# Field-induced dimensional crossover in a quasi-one-dimensional superconductor

A magnetic field parallel to the layers of a quasi-one-dimensional conductor confines each electron to a finite number of layers. This confinement weakens the orbital pair breaking that the same field causes. We derive the resulting recovery of the transition temperature at high field, the Lebed effect, from the linearized gap equation.

## Premises

SI units are used, the electron charge is $-e$, and $\mathrm e$ is the base of natural logarithms.

**1. Spectrum.** Conducting chains run along $x$ and form a rectangular lattice with spacing $b$ along $y$ and $c$ along $z$. The $xy$ planes are the layers. The Fermi surface consists of two open sheets, labelled $s=\pm1$, on which the energy measured from the Fermi level is

$$E_s(\mathbf k)=\hbar v_F(sk_x-k_F)-2t_b\cos k_yb-2t_c\cos k_zc ,\tag{1}$$

with $0<t_c,t_b\ll\hbar v_Fk_F$. The velocity $v_F$ is constant, and the electrons are not scattered.

**2. Field.** A uniform field $B=\mu_0H$ points along $y$, with vector potential $\mathbf A=(0,0,-Bx)$. It acts on the orbits through the Peierls substitution $\mathbf k\to-i\nabla+e\mathbf A/\hbar$. It adds the Zeeman energy $\sigma E_Z$ to an electron of spin $\sigma=\pm1$, where $E_Z=\mu_BB$.

**3. Pairing.** A local attraction of strength $V$ pairs electrons of spins $\sigma$ and $\sigma'$ on opposite sheets. It acts in one of two channels: the singlet ($\sigma'=-\sigma$, the same gap on both sheets) or the equal-spin triplet ($\sigma'=\sigma$, gaps of opposite sign on the two sheets). Pair propagation is cut off at distances below a length $d$. The energy $\hbar v_F/d$ is large compared with $t_c$ and with all thermal and magnetic energies below.

**4. Transition.** $T_c$ is the highest temperature at which, in mean-field theory, the normal state is unstable to an infinitesimal gap. Its zero-field value is $T_{c0}$.

## Confinement of the electrons

Define a wave number, a frequency and a dimensionless ratio:

$$q=\frac{eBc}{\hbar},\qquad \omega_c=v_Fq=\frac{ev_FBc}{\hbar},\qquad \lambda=\frac{2t_c}{\hbar\omega_c}.\tag{2}$$

On sheet $s$ the velocity along the chains is $sv_F$. The semiclassical equation $\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B$ then gives $k_z(t)c=p-s\omega_ct$, where $p$ is the initial value of $k_zc$. Integrating the interlayer velocity $v_z=(2t_cc/\hbar)\sin k_zc$ yields

$$z(t)=z_0+s\lambda c\cos(p-s\omega_ct).\tag{3}$$

The motion across the layers is bounded, with amplitude $\lambda c=2t_cc/\hbar\omega_c\propto1/B$.

In the quantum problem, $k_y$ and $p=k_zc$ are conserved in the chosen gauge. After the factor $\mathrm e^{isk_Fx}$ is removed from the wave function, the Hamiltonian is

$$\mathcal H=-is\hbar v_F\partial_x-2t_b\cos k_yb-2t_c\cos(p-qx)+\sigma E_Z .\tag{4}$$

It is of first order in $\partial_x$. Since $2t_c=\lambda\hbar v_Fq$, direct integration gives the eigenfunction of energy $E$:

$$\phi(x)=\exp\left[\frac{is(E-\sigma E_Z+2t_b\cos k_yb)\,x}{\hbar v_F}-is\lambda\sin(p-qx)\right].\tag{5}$$

The same energy is available at every $p$, so states of different $p$ can be superposed into a stationary state centred on a layer $n_0$. By Bessel's integral, its amplitude on the layer $n_0+n$ contains the factor

$$\int_0^{2\pi}\frac{dp}{2\pi}\,\mathrm e^{inp-is\lambda\sin(p-qx)}=\mathrm e^{inqx}J_n(s\lambda).$$

The probability of finding the electron on that layer is therefore

$$P_n=J_n^2(\lambda),\qquad \sum_nP_n=1,\qquad \sum_nn^2P_n=\frac{\lambda^2}{2}.\tag{6}$$

The mean square displacement $\lambda^2c^2/2$ equals the time average from (3). For $\lambda\gg1$ the electron spreads over many layers, whereas $P_0\to1$ as $\lambda\to0$. The crossover from three-dimensional to two-dimensional motion is marked by $\lambda=1$, that is, by the field

$$B_\times=\frac{2t_c}{ev_Fc}.\tag{7}$$

## The pair kernel

The normal-state Green function obeys $(i\varepsilon-\mathcal H)\mathcal G=\delta(x-x')$, where $\varepsilon$ is a Matsubara energy, an odd multiple of $\pi k_BT$. For $x\ne x'$ it is proportional to (5) with $E=i\varepsilon$. Put $u=x-x'$. This solution decays for $s\varepsilon u>0$ and grows on the other side, where $\mathcal G$ must consequently vanish. The delta function requires a jump of $-is/\hbar v_F$ as $u$ increases through zero. With $\theta$ the unit step function,

$$\mathcal G_{s\sigma}(\varepsilon,k_y,p;x,x')=-\frac{i\,\mathrm{sgn}\,\varepsilon}{\hbar v_F}\,\theta(s\varepsilon u)\,\mathrm e^{-|\varepsilon u|/\hbar v_F}\,\mathrm e^{is\chi},\tag{8}$$

$$\chi=\frac{(2t_b\cos k_yb-\sigma E_Z)\,u}{\hbar v_F}-\lambda\left[\sin(p-qx)-\sin(p-qx')\right].$$

Take a gap $\Delta(x)$ independent of $y$ and $z$; this choice is justified after Eq. (15). Gor'kov's linearized gap equation is $\Delta(x)=\int dx'\,K(x,x')\Delta(x')$, with

$$K=\frac{Vk_BT}{bc}\sum_{\varepsilon,s}\left\langle\mathcal G_{s\sigma}(\varepsilon,k_y,p;x,x')\,\mathcal G_{-s,\sigma'}(-\varepsilon,-k_y,-p;x,x')\right\rangle .\tag{9}$$

The brackets denote the average over $k_y$ and $p$. In the triplet channel the sign of the gap on sheet $s$ enters twice and drops out, so (9) serves for both channels. The normal state is unstable when the spectrum of $K$ extends above 1.

The two Green functions have the same step function and the same damping. Their prefactors multiply to $(\hbar v_F)^{-2}$. Their $t_b$ phases cancel, because the sheets are opposite and $\cos k_yb$ is even. The $t_c$ phases combine through $\sin(p-qx)+\sin(p+qx)=2\sin p\cos qx$. The product is

$$\frac{\theta(s\varepsilon u)}{(\hbar v_F)^2}\exp\left[-\frac{2|\varepsilon u|}{\hbar v_F}-\frac{is(\sigma-\sigma')E_Zu}{\hbar v_F}-2is\lambda\sin p\,(\cos qx-\cos qx')\right].$$

Three operations remain.

- The average over $p$ turns the last phase factor into $J_0\big(2\lambda[\cos qx-\cos qx']\big)$, which is independent of $s$.
- For given $u$ and $|\varepsilon|$, each sheet contributes with one sign of $\varepsilon$. The sum over sheets gives $2\cos(\eta u/\hbar v_F)$, where $\eta=2E_Z$ for the singlet and $\eta=0$ for the equal-spin triplet.
- The sum over positive $\varepsilon$ is geometric: $\sum_{\varepsilon>0}\mathrm e^{-2\varepsilon|u|/\hbar v_F}=1/[2\sinh(|u|/\ell)]$, with the thermal length $\ell=\hbar v_F/2\pi k_BT$.

In terms of the density of states per spin, $N_0=1/\pi\hbar v_Fbc$, the gap equation becomes

$$\Delta(x)=\frac{N_0V}{2}\int_{|u|>d}\frac{dx'\,\cos(\eta u/\hbar v_F)}{\ell\sinh(|u|/\ell)}\,J_0\big(2\lambda[\cos qx-\cos qx']\big)\,\Delta(x').\tag{10}$$

The Bessel factor contains the whole orbital effect, and the cosine containing $\eta$ the whole spin effect.

As $B\to0$ at fixed $x$ and $x'$, both factors tend to 1, since $\lambda q^2\propto B$. A constant gap then solves (10) if

$$\frac1{N_0V}=\int_d^\infty\frac{du}{\ell\sinh(u/\ell)}=\ln\coth\frac d{2\ell}\simeq\ln\frac{2\ell}{d},\tag{11}$$

where premise 3 gives $d\ll\ell$. This fixes $T_{c0}$. The right side is the Cooper logarithm. It comes from the range $d<u<\ell$, in which the integrand behaves as $1/u$, and it diverges as $T\to0$.

## Removing the cutoff

Define the even, non-negative function

$$F(E)=\int_0^\infty\frac{1-\cos(Eu/\hbar v_F)}{\ell\sinh(u/\ell)}\,du=\mathrm{Re}\,\psi\!\left(\frac12+\frac{iE}{4\pi k_BT}\right)-\psi\!\left(\frac12\right).\tag{12}$$

The second form follows by inserting $1/\sinh w=2\sum_{n\ge0}\mathrm e^{-(2n+1)w}$ and integrating term by term, which produces the series for the digamma function $\psi$. We have $F(0)=0$. From $\psi(z)\simeq\ln z$ at large $|z|$ and $\psi(\tfrac12)=-\gamma-\ln4$, with $\gamma$ Euler's constant,

$$F(E)\simeq\ln\frac{|E|}{\Delta_0}+\ln\frac{T_{c0}}{T}\quad(|E|\gg k_BT),\qquad \Delta_0\equiv\pi\mathrm e^{-\gamma}k_BT_{c0}.\tag{13}$$

Without the Bessel factor, the kernel in (10) is a convolution. By (11) and (12) it multiplies a plane wave $\mathrm e^{iQx}$ by $N_0V[\ln(2\ell/d)-\Phi(Q)]$, where

$$\Phi(Q)=\tfrac12\left[F(\hbar v_FQ+\eta)+F(\hbar v_FQ-\eta)\right].\tag{14}$$

The Bessel factor is the average over $p$ of $U_p(x)U_p^*(x')$, with $U_p(x)=\exp(-2i\lambda\sin p\cos qx)$. Multiplication by $U_p$ is a unitary operation, so it leaves the constant $\ln(2\ell/d)$ unchanged. Eliminating $d$ with (11) at $T_{c0}$ gives $K-1=N_0V[\ln(T_{c0}/T)-\Lambda]$, and the gap equation reads

$$\ln\frac{T_{c0}}T\,\Delta=\Lambda\Delta,\qquad \Lambda=\left\langle U_p\,\Phi(-i\partial_x)\,U_p^\dagger\right\rangle_p .\tag{15}$$

The operator $\Lambda$ is Hermitian. The normal state is unstable when $\ln(T_{c0}/T)$ exceeds the bottom of its spectrum, $\Lambda_{\min}$.

A transverse modulation of the gap cannot lower $\Lambda_{\min}$. A factor $\mathrm e^{iQ_zz}$ replaces $qx$ by $qx-Q_zc/2$, which is a translation. A factor $\mathrm e^{iQ_yy}$ leaves an uncancelled $t_b$ phase $\kappa(k_y)u$. This replaces $\Lambda$ by the $k_y$ average of $\mathrm e^{i\kappa x}\Lambda\mathrm e^{-i\kappa x}$, and no member of that average has an expectation value below $\Lambda_{\min}$.

The same argument applied to the average over $p$ in (15) gives

$$\Lambda_{\min}\ge\min_Q\Phi(Q)\ge0,\tag{16}$$

so that $T_c\le T_{c0}$ at every field.

## Weak fields: orbital suppression

Set $\eta=0$ to isolate the orbital effect. In a weak field, consider a gap localized near $x=0$, where $\cos qx$ is stationary, with a width much larger than $\ell$ and much smaller than $1/q$. Then $\cos qx-\cos qx'\simeq-q^2xu$, and the Bessel factor is $1-\lambda^2q^4x^2u^2$. Expand $\Delta(x-u)$ to second order in $u$ and use $\int_0^\infty w^2\,dw/\sinh w=7\zeta(3)/2$. Equation (10) becomes the Ginzburg–Landau equation

$$\ln\frac{T_{c0}}T\,\Delta=\frac{7\zeta(3)}2\,\ell^2\left[-\frac12\Delta''+\lambda^2q^4x^2\Delta\right].$$

The bracket is a harmonic oscillator, with ground state $\exp(-\lambda q^2x^2/\sqrt2)$ and eigenvalue $\lambda q^2/\sqrt2$. The conditions on the width are met for $t_c\hbar\omega_c\ll(k_BT_{c0})^2$ and $\lambda\gg1$. To first order in $B$,

$$1-\frac{T_c}{T_{c0}}=\frac B{B_{GL}},\qquad B_{GL}=\frac{4\sqrt2\,\pi^2(k_BT_{c0})^2}{7\zeta(3)\,ev_Fc\,t_c}.\tag{17}$$

The transition temperature initially falls along a straight line that extrapolates to zero at $B_{GL}$.

## Survival of the Cooper logarithm

If the cosines in the Bessel factor were replaced by parabolas at all distances, that factor would be $J_0\big(\lambda q^2[x^2-x'^2]\big)$ and would decay as $1/|x'|$. The integral in (10) would then converge at $T=0$ for any bounded gap, and no Cooper logarithm would remain. The full Bessel factor is instead periodic. It returns to 1 whenever $u$ is a multiple of $2\pi/q$, the distance an electron travels in one period of the oscillation (3).

To find the consequence, use the Rayleigh principle with the trial gap $\mathrm e^{iQx}$, normalized per unit length. The Jacobi–Anger expansion gives

$$U_p^\dagger\,\mathrm e^{iQx}=\sum_mi^mJ_m(2\lambda\sin p)\,\mathrm e^{i(Q+mq)x}.$$

These plane waves are orthogonal eigenfunctions of $\Phi(-i\partial_x)$. Hence

$$\Lambda_{\min}\le\sum_mA_m\Phi(Q+mq),\qquad A_m=\frac1\pi\int_0^\pi J_m^2(2\lambda\sin p)\,dp .\tag{18}$$

The weights satisfy $A_m=A_{-m}\ge0$ and $\sum_mA_m=1$. Take $\eta=0$ and $Q=0$, and let $T_v$ be a root of

$$\ln\frac{T_{c0}}{T_v}=\sum_mA_mF(m\hbar\omega_c),\tag{19}$$

with $F$ evaluated at $T_v$. By (18) the normal state is unstable or marginal at $T_v$. Together with (16), this gives

$$T_v\le T_c\le T_{c0}.\tag{20}$$

It remains to show that (19) has a root. The term $m=0$ vanishes. For $k_BT\ll\hbar\omega_c$, Eq. (13) applies to all other terms, and the left side of (19) minus the right side becomes

$$A_0\ln\frac{T_{c0}}T-2\sum_{m\ge1}A_m\ln\frac{m\hbar\omega_c}{\Delta_0}.\tag{21}$$

The sum is independent of temperature, and it converges because $A_m\le\lambda^{2m}/(m!)^2$. For the constant trial gap, the Cooper logarithm thus survives with the coefficient $A_0$, which is the mean value of the periodic Bessel factor over $x$ and $x'$.

This coefficient has a direct meaning. Neumann's addition theorem, $J_0(2\lambda\sin p)=\sum_nJ_n^2(\lambda)\,\mathrm e^{2inp}$, and Parseval's theorem give

$$A_0=\sum_nJ_n^4(\lambda)=\sum_nP_n^2>0 .\tag{22}$$

A state spread evenly over $N$ layers has $\sum_nP_n^2=1/N$. Thus $A_0$ is the inverse of the effective number of layers that an electron occupies.

Since $A_0>0$, expression (21) tends to $+\infty$ as $T\to0$. At $T=T_{c0}$ the left side of (19) minus the right side is negative. By continuity a root lies in between, and **$T_c$ is positive at every field**. When $k_BT_v\ll\hbar\omega_c$, setting (21) to zero gives

$$T_v\simeq T_{c0}\exp\left[-\frac2{A_0}\sum_{m\ge1}A_m\ln\frac{m\hbar\omega_c}{\Delta_0}\right].\tag{23}$$

## Strong fields: recovery of the transition temperature

For $\lambda\ll1$, use $J_0^2(z)\simeq1-z^2/2$ and $J_1^2(z)\simeq z^2/4$ with $z=2\lambda\sin p$, whose mean square is $2\lambda^2$. Then

$$A_0=1-\lambda^2+O(\lambda^4),\qquad A_{\pm1}=\frac{\lambda^2}2+O(\lambda^4),$$

and the remaining weights are of order $\lambda^4$ or higher.

To order $\lambda^2$, the bound $T_v$ coincides with $T_c$. Terms odd in $\lambda$ vanish in the average over $p$, so $\Lambda$ differs from $\Phi(-i\partial_x)$ by a periodic perturbation of order $\lambda^2$. The lowest unperturbed eigenfunction is the constant. Its first-order shift is the expectation value already calculated in (18). Equation (23) therefore gives

$$\boxed{\;\ln\frac{T_{c0}}{T_c}\simeq\left(\frac{2t_c}{\hbar\omega_c}\right)^2\ln\frac{\mathrm e^{\gamma}\hbar\omega_c}{\pi k_BT_{c0}}\;}\tag{24}$$

under premises 1–4, for $\eta=0$ and $\hbar\omega_c\gg t_c,\,k_BT_{c0}$.

The right side decreases as $B^{-2}\ln B$. The transition temperature, which falls in weak fields according to (17), passes through a positive minimum and returns towards $T_{c0}$. The recovery is governed by the parameter $\lambda$ that measures the width of the orbits: as each electron contracts onto one layer, $U_p\to1$ and the vector potential drops out of the gap equation.

## The singlet channel: Pauli limitation

For the singlet, $\eta=2E_Z$, and this energy remains in (15) when $\lambda\to0$. In that limit a uniform gap obeys $\ln(T_{c0}/T)=F(2E_Z)$. By (13) the logarithms of temperature cancel as $T\to0$, and this line of instabilities meets $T=0$ at

$$B_u=\frac{\Delta_0}{2\mu_B}.\tag{25}$$

A modulated gap of the Fulde–Ferrell–Larkin–Ovchinnikov type retains part of the logarithm. For $\hbar v_FQ=2E_Z$, one of the two terms in (14) vanishes. The $m=0$ term of (18) then leaves a Cooper logarithm with coefficient at least $A_0/2$, so the singlet $T_c$ is also positive at every field.

It does not return to $T_{c0}$, however. For $E_Z\gg k_BT$ and away from the points $\hbar v_FQ=\pm2E_Z$, Eq. (13) gives $\Phi=\tfrac12\ln|(\hbar v_FQ)^2-4E_Z^2|$ plus a constant. This decreases towards those two points, so the minimum of $\Phi$ is $\tfrac12F(4E_Z)$ to leading order. By (16), the singlet transition temperature cannot exceed the root $T_P$ of

$$\ln\frac{T_{c0}}{T_P}=\frac12\ln\frac{4E_Z}{\Delta_0}+\frac12\ln\frac{T_{c0}}{T_P},$$

which is

$$T_P=T_{c0}\,\frac{\Delta_0}{4\mu_BB}\qquad(E_Z\gg k_BT_{c0}).\tag{26}$$

The bounds (16) and (18) merge as $\lambda\to0$, so the singlet $T_c$ approaches $T_P$ and falls as $1/B$. Confinement removes the orbital pair breaking in both channels, but the return to $T_{c0}$ occurs in the equal-spin channel, where the Zeeman phases of the two partners cancel.

## Numerical illustration

Consider a model for the setting of (TMTSF)$_2$PF$_6$ under pressure with the field along $b'$. The axes $x$, $y$, $z$ stand for $a$, $b'$, $c^*$. All parameters are assumed, and the results belong to the model: $v_F$ = 200 km/s, $c$ = 1.3 nm, $t_c/k_B$ = 5 K and $T_{c0}$ = 1 K. No value of $t_b$ is needed, since it has cancelled from (10).

These parameters give $\hbar\omega_c/k_BB$ = 3.02 K/T and $\Delta_0/k_B$ = 1.76 K. The weak-field line (17) extrapolates to zero at $B_{GL}$ = 0.440 T. The uniform singlet instability reaches $T=0$ at $B_u$ = 1.31 T, and the dimensional crossover lies at $B_\times$ = 3.31 T.

The table lists the equal-spin bound $T_v$, obtained by solving (19) with the terms $|m|\le4$. Beside it are the strong-field form (24) and the singlet ceiling (26).

| $B$ (T) | $\lambda$ | $A_0$ | $T_v$ from (19) (K) | $T_c$ from (24) (K) | $T_P$ from (26) (K) |
|---|---|---|---|---|---|
| 5 | 0.663 | 0.656 | 0.314 | 0.389 | 0.131 |
| 10 | 0.331 | 0.897 | 0.720 | 0.732 | 0.0656 |
| 20 | 0.166 | 0.973 | 0.906 | 0.908 | 0.0328 |
| 40 | 0.0829 | 0.993 | 0.971 | 0.971 | 0.0164 |

Every field in the table exceeds $B_{GL}$, $B_u$ and $B_\times$. The bound $T_v$ rises from row to row, and in the last row it agrees with (24) to better than one percent. At 20 T, which is 45 times $B_{GL}$, the orbit amplitude has shrunk to 0.215 nm, less than the layer spacing. The equal-spin transition temperature of the model then lies between 0.906 K and 1 K, while the singlet one is limited to 0.0328 K.

The field $B$ runs in the figure from just below $B_\times$ = 3.31 T to 40 T, with $v_F$, $c$, $t_c/k_B$ = 5 K and $T_{c0}$ = 1 K held fixed. The equal-spin $T_c$ lies between the horizontal line $T_{c0}$ and the bound $T_v$, which climbs steeply above the crossover and merges with the strong-field form (24) as $\lambda$ becomes small. Over the same range the singlet ceiling $T_P$ falls as $1/B$.

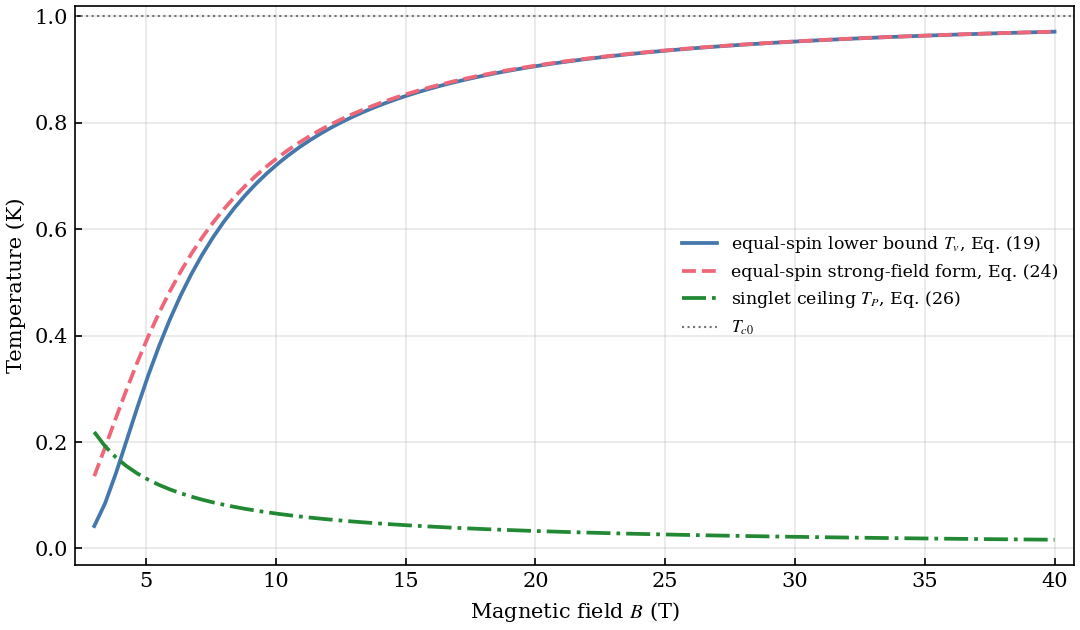

